# What fraction of midplane particles stays between two pads when an adhesive film is squeezed?

I am modelling a particle-filled conductive adhesive between two parallel circular pads. The film starts 20 µm thick and is pressed until the gap equals the particle diameter, 3 µm. All the particles start on the midplane of the film, evenly spread over the pad area. I treat the adhesive as a Newtonian liquid that does not slip on the pads, and the particles as points that follow the liquid.

What fraction of them is still between the pads at the end? Is it the same fraction as for particles spread evenly through the thickness? I would like to see it derived in two different ways.

---

## Answer

With initial gap $h_0$ and particle diameter $d$, the retained fractions are

$$
F_{\text{mid}}=\left(\frac{d}{h_0}\right)^{3/2},\qquad F_{\text{uniform}}=\frac{d}{h_0}.
$$

For your film, $F_{\text{mid}}$ is 5.81 % and $F_{\text{uniform}}$ is 15 %. The two differ because the midplane liquid moves outward faster than the average liquid.

### Setup and conventions

The pads have radius $R$ and the gap is $h(t)$, which decreases steadily from $h_0$ to $d$. The liquid fills the gap at the start and is incompressible. I use cylindrical coordinates with $z=0$ on the midplane, so the pads sit at $z=\pm h/2$ and approach it symmetrically. The radial velocity is $u$ and the axial velocity is $w$.

Two dimensionless variables shorten the algebra:

$$
\eta=\frac{2z}{h},\qquad s=\ln\frac{h_0}{h},\qquad \dot s=-\frac{\dot h}{h}>0 .
$$

Here $\eta$ runs from $-1$ to $1$ across the film, and $s$ grows from 0 as the gap closes.

The liquid inside a cylinder of radius $r$ has volume $\pi r^2h$. What this volume loses must cross the cylinder's side, so

$$
2\pi r\int_{-h/2}^{h/2}u\,dz=-\pi r^2\dot h
\quad\Longrightarrow\quad
\int_{-h/2}^{h/2}u\,dz=\frac{r h\dot s}{2}. \tag{1}
$$

A particle counts as retained if its centre is at $r\le R$ when $h=d$. The diameter enters through this stopping gap alone.

### Derivation 1: force balance, then follow each particle

**Velocity.** In a thin film without inertia, the pressure $p$ does not vary across the gap, and the radial force balance with viscosity $\mu$ is

$$
\frac{\partial p}{\partial r}=\mu\frac{\partial^2u}{\partial z^2}.
$$

The left side does not depend on $z$. Integrating twice with $u=0$ at both pads gives a parabola, $u=U(r,t)(1-\eta^2)$. Its integral across the gap is $2hU/3$. Equation (1) then fixes $U=\tfrac34 r\dot s$, so

$$
u=\tfrac34\,r\dot s\,(1-\eta^2). \tag{2}
$$

**Midplane particles.** At $\eta=0$ the mirror symmetry of the flow gives $w=0$, so a particle that starts there stays there. Its radius obeys

$$
\frac{dr}{dt}=\tfrac34 r\dot s
\quad\Longrightarrow\quad
r=r_0e^{3s/4}=r_0\left(\frac{h_0}{h}\right)^{3/4}.
$$

The velocity is never inward, so a particle that has crossed the rim does not return. The retained particles are therefore those that started within

$$
r_0\le R\left(\frac{d}{h_0}\right)^{3/4}.
$$

They started evenly spread over the area, so their share is the square of this radius divided by $R^2$:

$$
F_{\text{mid}}=\left(\frac{d}{h_0}\right)^{3/2}.
$$

In your case the captured particles all come from a central disc whose radius is 0.241 of the pad radius.

**Particles at other heights.** Incompressibility gives the axial velocity:

$$
\frac{\partial w}{\partial z}=-\frac1r\frac{\partial(ru)}{\partial r}=-\tfrac32\dot s(1-\eta^2)
\quad\Longrightarrow\quad
w=-\tfrac34h\dot s\left(\eta-\frac{\eta^3}{3}\right).
$$

At $\eta=1$ this equals $-h\dot s/2=\dot h/2$, the velocity of the upper pad, as it must. The scaled height of a particle changes because the particle moves and because $h$ shrinks:

$$
\frac{d\eta}{dt}=\frac{2w}{h}+\eta\dot s
\quad\Longrightarrow\quad
\frac{d\eta}{ds}=-\tfrac12\eta(1-\eta^2).
$$

Equivalently, $\eta^2/(1-\eta^2)$ decays as $e^{-s}$. For a particle that starts at $\eta_0$, with $|\eta_0|<1$,

$$
1-\eta^2=\frac{1}{1+Ce^{-s}},\qquad C=\frac{\eta_0^2}{1-\eta_0^2}.
$$

Inserting this in (2) gives

$$
\frac{d\ln r}{ds}=\frac34\,\frac{e^s}{e^s+C}
\quad\Longrightarrow\quad
\frac{r}{r_0}=\left(\frac{e^s+C}{1+C}\right)^{3/4}
=\left[\eta_0^2+(1-\eta_0^2)e^s\right]^{3/4}.
$$

At the end $e^s=h_0/d$. The same area argument as before gives the retained fraction of the layer that started at $\eta_0$:

$$
F(\eta_0)=\left[\eta_0^2+(1-\eta_0^2)\frac{h_0}{d}\right]^{-3/2}. \tag{3}
$$

At $\eta_0=0$ this is the midplane result. At $\eta_0=\pm1$ it equals 1, because liquid on a no-slip pad does not move sideways. For your film:

| Starting height $\lvert\eta_0\rvert$ | Retained fraction |
|---|---|
| 0 (midplane) | 0.0581 |
| 1/2 | 0.0831 |
| 3/4 | 0.154 |
| 1 (pad surface) | 1 |

**Uniform population.** Now every $\eta_0$ between $-1$ and $1$ is equally likely. Write $q=d/h_0$ and average (3), using the symmetry in $\eta_0$:

$$
F_{\text{uniform}}=\int_0^1\frac{q^{3/2}\,d\eta_0}{\left[1-(1-q)\eta_0^2\right]^{3/2}}
=q^{3/2}\left[\frac{\eta_0}{\sqrt{1-(1-q)\eta_0^2}}\right]_0^1
=\frac{q^{3/2}}{q^{1/2}}=q .
$$

The plot below shows the retained fraction (3) against starting height for $h_0$ = 20 µm and $d$ = 3 µm, with the uniform average $q$ as a horizontal line. The curve is lowest at the midplane, crosses the average at $|\eta_0|$ = 0.74 and then climbs steeply to 1 at the pad. The well-retained layers near the pads therefore lift the uniform population above the midplane one.

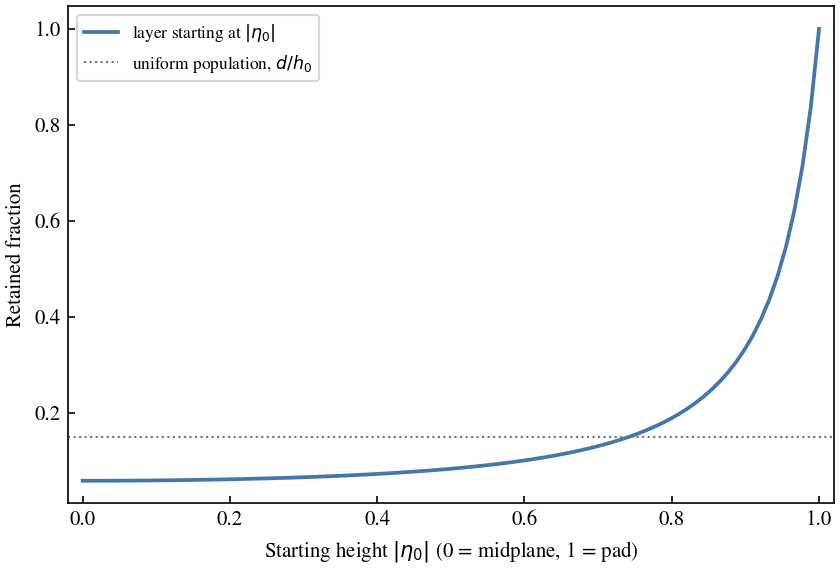

### Derivation 2: least dissipation, then count particles in a fixed region

This route uses neither the force balance nor any particle path.

**Velocity.** Helmholtz's minimum-dissipation theorem applies to inertia-free Newtonian flow with prescribed wall velocities. Among all incompressible velocity fields with those wall velocities, the actual flow dissipates the least power. The rim is open here, but a uniform pressure acts on it and every candidate field expels the same volume. The work done at the rim is then the same for all candidates, and the theorem still holds.

In a thin film the leading part of the dissipation comes from shear across the gap. At each $r$ the flow therefore minimises

$$
D=\mu\int_{-h/2}^{h/2}\left(\frac{\partial u}{\partial z}\right)^2dz
$$

with $u=0$ on the pads and the flux $\Phi=rh\dot s/2$ prescribed by (1). Integration by parts and the Cauchy–Schwarz inequality give

$$
\Phi^2=\left(\int_{-h/2}^{h/2} z\,\frac{\partial u}{\partial z}\,dz\right)^2
\le\frac{h^3}{12}\int_{-h/2}^{h/2}\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{h^3}{12}\,\frac{D}{\mu}.
$$

So $D\ge12\mu\Phi^2/h^3$. The minimum is reached when the two factors are proportional, $\partial u/\partial z=-kz$. With $u=0$ on the pads, this means

$$
u=\frac k2\left(\frac{h^2}{4}-z^2\right),\qquad
\Phi=\frac{kh^3}{12}
\quad\Longrightarrow\quad
k=\frac{12\Phi}{h^3}=\frac{6r\dot s}{h^2}.
$$

On the midplane the velocity is therefore $u_m=kh^2/8=\tfrac34r\dot s$.

**Midplane particles.** Let $\sigma(r,t)$ be their number per unit area. By symmetry no liquid crosses the midplane, so the particles remain in this sheet and their number is conserved within it:

$$
\frac{\partial\sigma}{\partial t}+\frac1r\frac{\partial}{\partial r}(r\sigma u_m)=0 .
$$

The sheet expands at the rate

$$
\frac1r\frac{\partial(ru_m)}{\partial r}=\tfrac32\dot s ,
$$

which is the same at every $r$. An initially uniform density $\sigma_0$ therefore stays uniform, and the conservation law reduces to

$$
\frac{d\sigma}{dt}=-\tfrac32\dot s\,\sigma
\quad\Longrightarrow\quad
\sigma=\sigma_0e^{-3s/2}=\sigma_0\left(\frac{h}{h_0}\right)^{3/2}.
$$

No particles enter from outside, because the flow at the rim is outward. The pad area is fixed, so the number between the pads, $\pi R^2\sigma$, falls in the same proportion as $\sigma$. At $h=d$,

$$
F_{\text{mid}}=\frac{\pi R^2\sigma}{\pi R^2\sigma_0}=\left(\frac{d}{h_0}\right)^{3/2}.
$$

**Uniform population.** Let $n$ be the number of particles per unit volume. Particles that follow an incompressible liquid keep $n$ constant along the motion. If $n=n_0$ everywhere at the start, it is still $n_0$ everywhere in the gap at the end. The count is then proportional to the liquid volume between the pads:

$$
F_{\text{uniform}}=\frac{n_0\pi R^2d}{n_0\pi R^2h_0}=\frac{d}{h_0}.
$$

The ratio of the two fractions is $F_{\text{uniform}}/F_{\text{mid}}=\sqrt{h_0/d}$. In your case a uniform population retains 2.58 times the fraction that a midplane population retains.

### What each route assumes

**Both routes** assume:

- parallel, rigid, circular pads and a rotationally symmetric flow;
- an incompressible Newtonian liquid that fills the gap, with no slip on the pads;
- a film thin compared with the pad radius, and no inertia;
- a gap that shrinks without ever reopening;
- particles that follow the liquid as points, without disturbing it, settling or touching each other, until $h=d$;
- an initial distribution that is uniform over the pad area.

The viscosity and the closing speed cancel from both results, so neither has to be known.

**Derivation 1** also assumes the thin-film force balance, with a pressure that is constant across the gap. It gets the uniform result by averaging over particle paths, so there it relies on the parabolic profile at every height. In return it gives the retained fraction (3) for each starting layer.

**Derivation 2** replaces the force balance with the minimum-dissipation theorem, and so needs a uniform pressure on the open rim. It needs the velocity profile for the midplane result alone. Its uniform result follows from conservation of volume and outward flow at the rim, whatever the profile.